# Regrown silicon under an aluminium film: inferring the liquidus

## Model

An aluminium film of thickness $t$ and mass per area $M=\rho_{\rm Al}t$ lies on a thick silicon wafer. It is heated to a peak temperature $T_p$ and cooled through the eutectic temperature $T_e$. Let $F(T)$ be the silicon weight fraction on the liquidus, with $F_p=F(T_p)$ and $F_e=F(T_e)$. The results hold under these premises:

1. At $T_p>T_e$ all the aluminium is in a uniform melt saturated with silicon.
2. No aluminium leaves the melt above $T_e$. The mass entering the solid as dopant is set to zero.
3. During cooling the melt follows the liquidus, and all rejected silicon grows epitaxially as a flat layer.
4. Silicon still dissolved at $T_e$ freezes into the eutectic and adds nothing to that layer.
5. The liquidus is linear, $F=F_e+s\,(T-T_e)$, with $s>0$ and $F<1$.

Assumed parameters of the model are $\rho_{\rm Al}$ = 2.7 g/cm³, $\rho_{\rm Si}$ = 2.3 g/cm³ and $T_e$ = 580 °C. The inferred values belong to this model.

## Forward problem

A melt holding a silicon mass $m$ per area has $F=m/(M+m)$, so $m=MF/(1-F)$. Define the length $L=M/\rho_{\rm Si}$. At the peak the melt front lies below the original silicon surface by

$$D=L\,\frac{F_p}{1-F_p}.\tag{1}$$

Lowering $F$ by $|dF|$ on cooling deposits a thickness $L\,|dF|/(1-F)^2$. The regrown thickness is therefore

$$W=L\int_{F_e}^{F_p}\frac{dF}{(1-F)^2}=\frac{M}{\rho_{\rm Si}}\left[\frac{F_p}{1-F_p}-\frac{F_e}{1-F_e}\right].\tag{2}$$

## Data

The readings are made up for the exercise and rounded. Two wafers carry the same evaporated film, $t$ = 2000 nm, so $L$ = 2348 nm.

| Wafer | $T_p$ (°C) | $W$ (nm) | $D$ (nm) |
|---|---|---|---|
| A | 700 | 290 | 620 |
| B | 800 | 580 | not read |

The errors are independent, with standard deviations $\sigma$ = 10 nm for each $W$ or $D$, 60 nm for $t$ and 5 K for each $T_p$. The assumed parameters are held fixed.

**Problem.** Find $F_e$ and $s$ with their errors from wafer A, and check them on wafer B. Could the two values of $W$ have served without $D$?

## Inversion

Equations (1) and (2) give $D-W=LF_e/(1-F_e)$: this is the silicon left in the eutectic. With $\Delta=T_p-T_e$,

$$F_p=\frac{D}{L+D},\qquad F_e=\frac{D-W}{L+D-W},\tag{3}$$

$$s=\frac{F_p-F_e}{\Delta}=\frac{LW}{\Delta\,(L+D)(L+D-W)}.\tag{4}$$

Any readings with $0<W<D$ thus give a single solution, with $0<F_e<F_p<1$. Equation (3) uses neither a temperature nor premise 5.

Wafer A gives $F_p$ = 20.9 wt %, $F_e$ = 12.3 wt % and $s$ = 0.071 wt % per K.

For wafer B, premise 5 then gives $F_p$ = 28.0 wt %, and (2) predicts $W$ = 584 nm. This differs from the reading by less than $\sigma$.

## Propagation of errors

Work to first order in the errors, with $\delta L/L=\delta t/t$. Differentiating (3),

$$\delta F_e=(1-F_e)^2\,\frac{\delta D-\delta W}{L}-F_e(1-F_e)\,\frac{\delta t}{t}.\tag{5}$$

Take the logarithmic derivative of (4). The coefficient of $\delta L/L$ is $1-(1-F_p)-(1-F_e)$, so

$$\frac{\delta s}{s}=\left[\frac1W+\frac{1-F_e}{L}\right]\delta W-\frac{2-F_p-F_e}{L}\,\delta D-(1-F_p-F_e)\,\frac{\delta t}{t}-\frac{\delta T_p}{\Delta}.\tag{6}$$

Raising each reading of wafer A by one standard deviation gives these shifts:

| Reading | $\delta F_e$ (wt %) | $\delta s/s$ (%) |
|---|---|---|
| $D$ | 0.33 | -0.7 |
| $W$ | -0.33 | 3.8 |
| $t$ | -0.32 | -2.0 |
| $T_p$ | 0 | -4.2 |

Independent shifts add in quadrature down each column:

- $F_e$ = 12.3 ± 0.6 wt %
- $s$ = 0.071 ± 0.004 wt % per K

The peak temperature and $W$ contribute most to the error of $s$.

The two estimates share readings and are therefore correlated. Multiply the two entries of each row, sum over rows, and divide by the product of the two quadrature sums. The correlation coefficient is -0.24.

## Inversion without the depth

Put $u=1-F_e$. With premise 5, equation (2) becomes

$$W=\frac{Ls\Delta}{u\,(u-s\Delta)},\qquad\text{or}\qquad\frac{L\Delta}{W}=\frac{u^2}{s}-u\Delta.\tag{7}$$

As $\Delta\to0$, $W/\Delta\to Ls/u^2$. The initial slope of $W(\Delta)$ fixes the combination $s/u^2$, and $u$ itself must come from the curvature. Subtracting (7) for the two wafers,

$$u=\frac{L}{\Delta_B-\Delta_A}\left(\frac{\Delta_A}{W_A}-\frac{\Delta_B}{W_B}\right).\tag{8}$$

The terms in the bracket are 0.414 and 0.379 K/nm, and they give $F_e$ = 19 wt %. Since $\delta(\Delta/W)=-\Delta\,\delta W/W^2$, the two thickness errors contribute

$$\sigma_u=\frac{L\sigma}{\Delta_B-\Delta_A}\sqrt{\frac{\Delta_A^2}{W_A^4}+\frac{\Delta_B^2}{W_B^4}}.\tag{9}$$

This is an error of 37 wt % in $F_e$, larger than the estimate itself, and the errors in $t$ and $T_p$ add to it in quadrature. It is 65 times the full error obtained with $D$. At this precision the two thicknesses cannot distinguish $F_e$ from zero, whereas $W$ and $D$ from one wafer fix it to 5 % of its value.

The thickness $W$ and the depth $D$ are plotted against $T_p$ for $F_e=0$, for $F_e$ = 12.3 wt % from (3) and for $F_e$ = 19 wt % from (8), with $L$ = 2348 nm and with $s$ chosen each time to reproduce $W$ of wafer A. The three curves of $W$ nearly coincide: at the temperature of wafer B they span only 13 nm, comparable to $\sigma$ = 10 nm. The curves of $D$ lie above them by $LF_e/(1-F_e)$, which is zero, 330 nm and 552 nm respectively, so one reading of the depth separates the three cases.

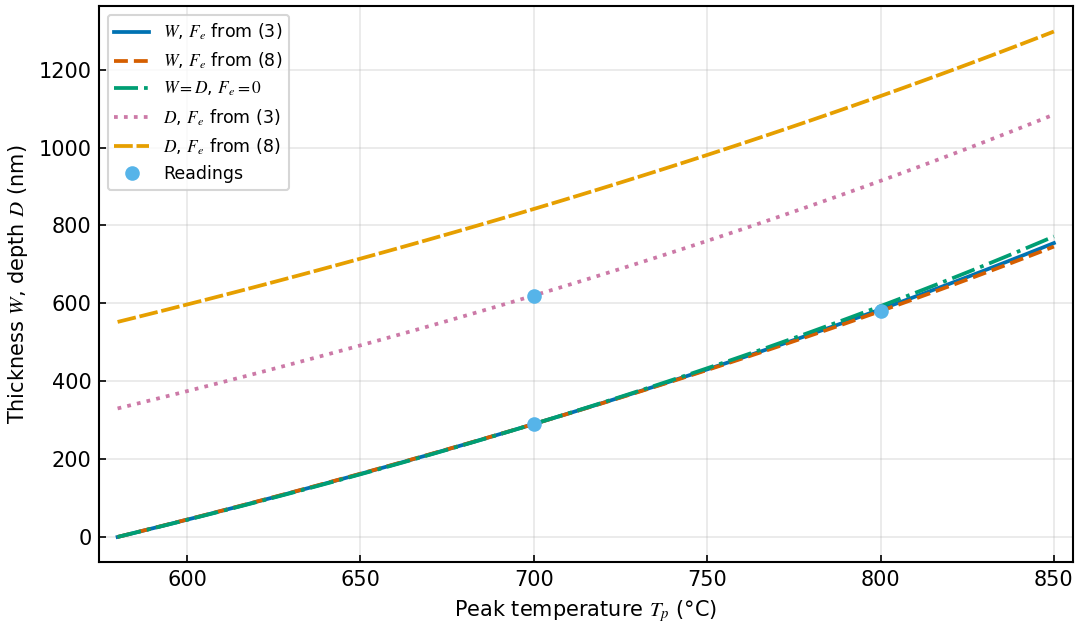

